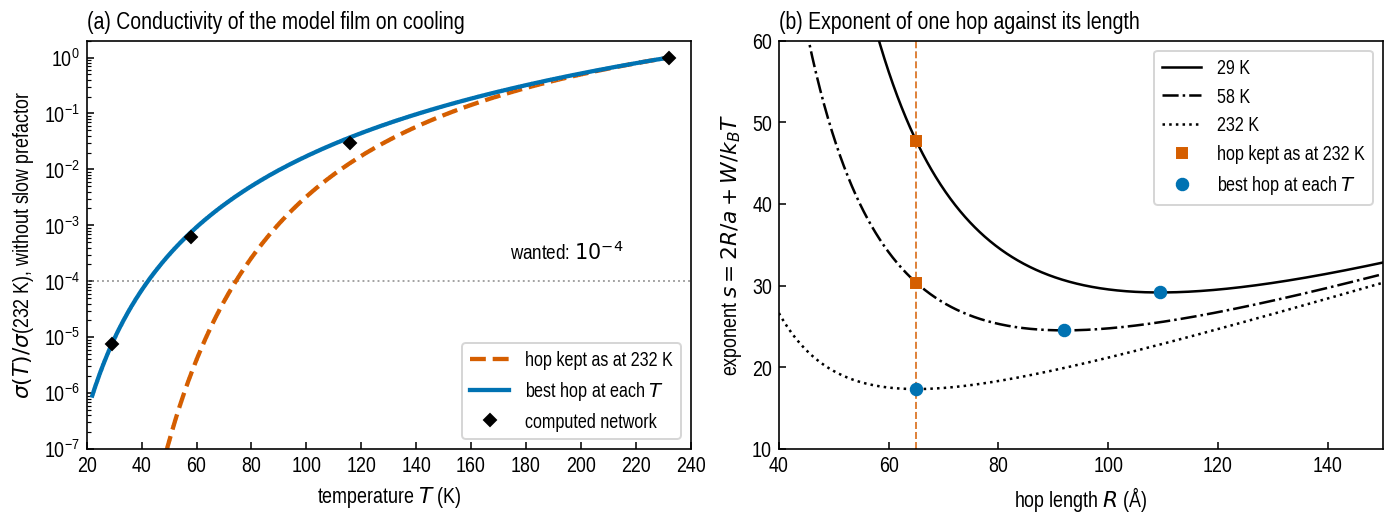

**Choosing a holding temperature.** In variable-range hopping, the activation energy falls on cooling, so a temperature setting cannot be taken from an Arrhenius slope measured warm. The example is a thick, trap-rich film whose conductivity $\sigma$ must be cut to $10^{-4}$ of its 232 K value. It is a model with round parameters, not a particular material: traps are random in position, their density of states is constant, and the conduction band is assumed out of reach.

With the hop fixed at its 232 K length and energy, the dashed orange curve in (a) meets the target line near 74 K. At that temperature the solid blue curve, which allows the best hop at each $T$, still stands near $3\times10^{-3}$, some thirty times too high. The nominal setting is where the blue curve itself meets the line. The black diamonds, computed thresholds of a random hopping network, support this choice on both sides of the crossing.

Panel (b) shows the cause. A hop of length $R$ and energy step $W$ has a rate proportional to $e^{-s}$, with $s=2R/a+W/k_BT$, where $a$ is the decay length of the trap state and $k_B$ is Boltzmann's constant. A longer reach finds a closer energy match, $W\propto R^{-3}$, so the minimum moves right on cooling. On the 58 K curve the orange square lies about 6 above the blue circle. This is a factor $e^{6}\approx400$ in rate, and the two curves in (a) are separated by about as much at 58 K.

**Other targets.** The minimum exponent scales as $T^{-1/4}$. For a conductivity ratio $r$ relative to 232 K,

$$T=232\ \text{K}\left[\frac{s_1}{s_1+\ln(1/r)}\right]^4,$$

where $s_1$ is the height of the lowest point on the dotted curve in (b).

**Margin.** Both panels omit a slow prefactor. Its hop-length part, $R^2$, grows as the film cools: from 65 Å at 232 K to about 100 Å near the setting, a factor of about 2.4. To compensate, enter the blue curve at $4\times10^{-5}$ instead of $10^{-4}$, which costs about 5 K of extra cooling.

**Film and bias.** The film must be much thicker than the 100 Å hop. The field $F$ must satisfy at least $FR\ll k_BT$; with $k_BT\approx0.003$ eV, this means $F\ll3\times10^{-5}$ V/Å. Coulomb repulsion between trapped electrons is also left out. It depletes states near the Fermi level and matters most at the cold end, so the setting for a real film needs a conductivity measurement close to the chosen temperature.